## Does all the oxide charge image into the silicon?

**Result under study.** The photodiode is empty. Holes remain in the surface pinning layer if its acceptor dose $A$ (per area) exceeds

$$A_0=\sqrt{\frac{2\varepsilon_s N_d\,(V_{pin}+V_{bi})}{q}}+\frac{Q_{ox}}{q}.$$

**Premises**

- One-dimensional layers; uniform, fully ionised donors $N_d$.
- Acceptors and holes form a thin sheet at the silicon surface, with no voltage drop across it. The holes are grounded.
- The potential maximum lies inside the n region, at depth $z_m$. It is $V_{pin}+V_{bi}$ above the sheet, where $V_{pin}$ is the voltage at which the n region just empties and $V_{bi}$ is the built-in step.
- **The assumption examined:** no field exists above the oxide charge, so all its flux enters the silicon.

### Where the assumption enters

Count displacement as positive when it points into the silicon. The field is zero at $z_m$, so Gauss's law gives $-qN_dz_m$ just below the sheet. Integrating the field from the sheet to $z_m$,

$$V_{pin}+V_{bi}=\frac{qN_dz_m^2}{2\varepsilon_s}
\;\Rightarrow\;
N_dz_m=\sqrt{\frac{2\varepsilon_sN_d(V_{pin}+V_{bi})}{q}} .$$

Let $D_b$ be the displacement arriving from the dielectric and $p$ the hole number per area. Gauss's law across the sheet reads

$$D_b+q(p-A)=-qN_dz_m
\;\Rightarrow\;
p=A-N_dz_m-\frac{D_b}{q}.$$

Holes remain if $p>0$. Setting $D_b=Q_{ox}$ gives $A_0$. This is the one step that uses the assumption.

### Dropping it: an electrode above

Put a conductor at height $d$ above the silicon, across a dielectric of permittivity $\varepsilon_d$. Let $U$ be the electrostatic potential of the electrode minus that of the silicon surface. It equals the applied voltage minus $(W_e-W_s)/q$, with $W_e$ and $W_s$ the work functions of electrode and silicon surface.

The oxide charge has number density $n(y)$ at height $y$, with

$$\sigma=\frac{Q_{ox}}{q}=\int_0^d n\,dy,\qquad s=\frac1\sigma\int_0^d y\,n\,dy .$$

At height $y$ the displacement is $D_b$ minus the charge lying below $y$. Integrate the field over the dielectric and exchange the order of integration:

$$U=\frac{1}{\varepsilon_d}\int_0^d\Big[D_b-q\int_0^y n\,dy'\Big]dy
=\frac{D_bd-q\sigma(d-s)}{\varepsilon_d}.$$

Hence

$$\frac{D_b}{q}=\sigma\Big(1-\frac sd\Big)+\frac{\varepsilon_dU}{qd},$$

and the minimum dose becomes $A_0+\Delta A$ with

$$\boxed{\;\Delta A=\frac{\varepsilon_dU}{qd}-\frac{\sigma s}{d}\;}$$

- At fixed $U$, $\sigma$ and $s$, the correction is first order in $1/d$, and under the remaining premises the series ends there. As $d\to\infty$, $A_0$ returns.
- The displacement at the electrode is $D_b-q\sigma=q\,\Delta A$. The correction is therefore the electrode's own charge per area, divided by $q$.
- The two terms cancel at $U^*=q\sigma s/\varepsilon_d$. Above $U^*$, the uncorrected bound asks for too little dose.

### Size in the irradiated sensor

Given: $\sigma=$ 10¹² cm$^{-2}$, positive.

Assumed model parameters:

| Quantity | Value |
|---|---|
| $N_d$ | 5 × 10¹⁶ cm$^{-3}$ |
| $V_{pin}$ | 1.5 V |
| $V_{bi}$ | 1.0 V |
| $\varepsilon_s/\varepsilon_0$ | 12 |
| $\varepsilon_d/\varepsilon_0$ | 4 |
| Electrode height $d$ | 100 nm |
| Mean charge height $s$ | 10 nm |

The donor term is 1.29 × 10¹² cm$^{-2}$, so $A_0=$ 2.29 × 10¹² cm$^{-2}$.

The correction at $U=0$ and at two assumed electrode potentials:

| $U$ (V) | $\Delta A$ (cm$^{-2}$) | $\Delta A/A_0$ (%) | Minimum dose (cm$^{-2}$) |
|---|---|---|---|
| −2 | −5.42 × 10¹¹ | −23.7 | 1.75 × 10¹² |
| 0 | −1.00 × 10¹¹ | −4.37 | 2.19 × 10¹² |
| 2 | 3.42 × 10¹¹ | 15.0 | 2.63 × 10¹² |

**Reading the table**

- At $U=0$ the electrode takes a fraction $s/d$ of the oxide charge's image. The required dose falls by 4.37 %.
- The sign changes at $U^*=$ 0.452 V. At $U=$ 2 V, a layer implanted with exactly $A_0$ has no holes left: it is short of the threshold by 3.42 × 10¹¹ cm$^{-2}$.
- At fixed $U$, $s$ and $d$, each added oxide charge raises the required dose by $1-s/d=$ 0.900 acceptors, instead of one. The bias term is independent of $\sigma$.

How far away must the electrode be before $A_0$ can be used uncorrected? The minimum dose is plotted against $d$ for the three values of $U$ in the table, with $\sigma=$ 10¹² cm$^{-2}$, $s=$ 10 nm and the other model parameters held fixed. The curves close in on $A_0$, from above at $U=$ 2 V and from below at the other two potentials; at ten times the assumed electrode height, the correction at $U=$ 2 V is down to 1.50 % of $A_0$.

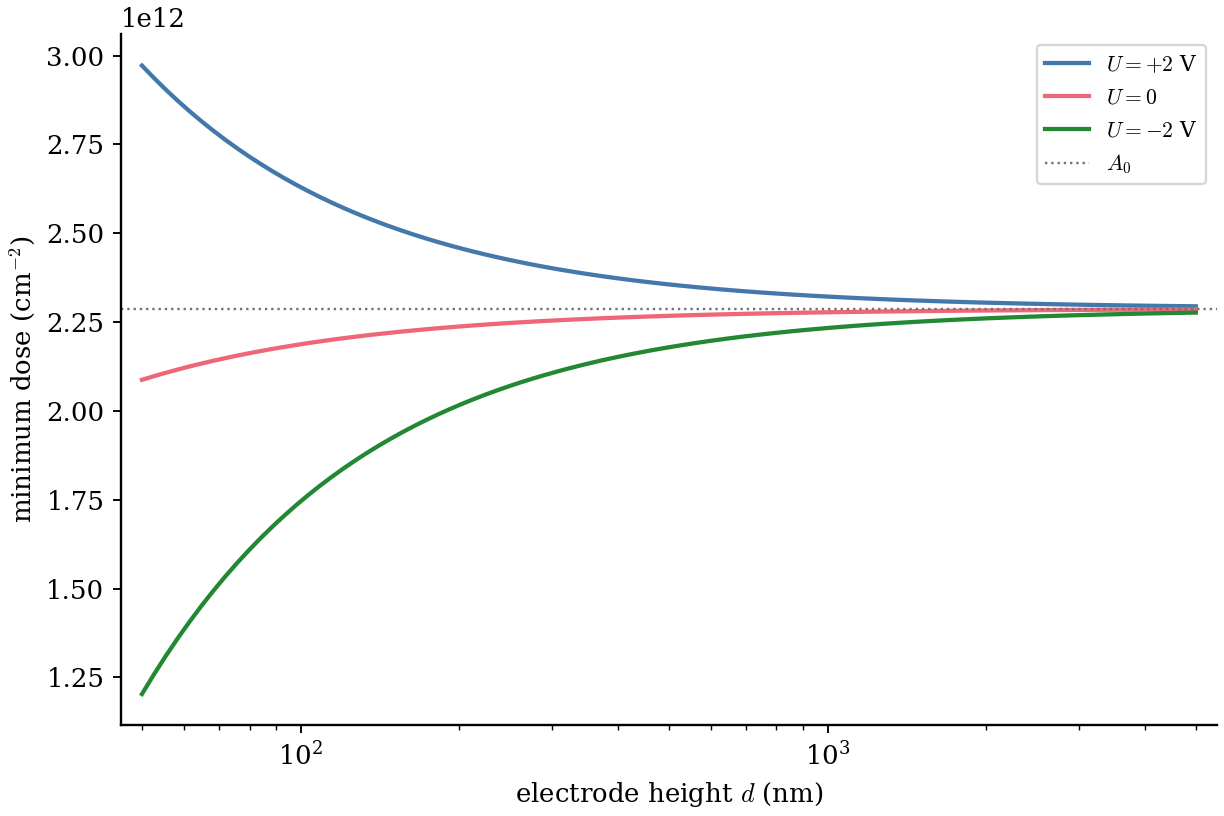

**Design rule for this model:** use $A_0+\Delta A$, evaluated at the largest $U$ and the largest $\sigma$ the sensor must tolerate. At fixed $s$ and $d$, the total bound rises with $U$ and, since $s<d$, also with $\sigma$.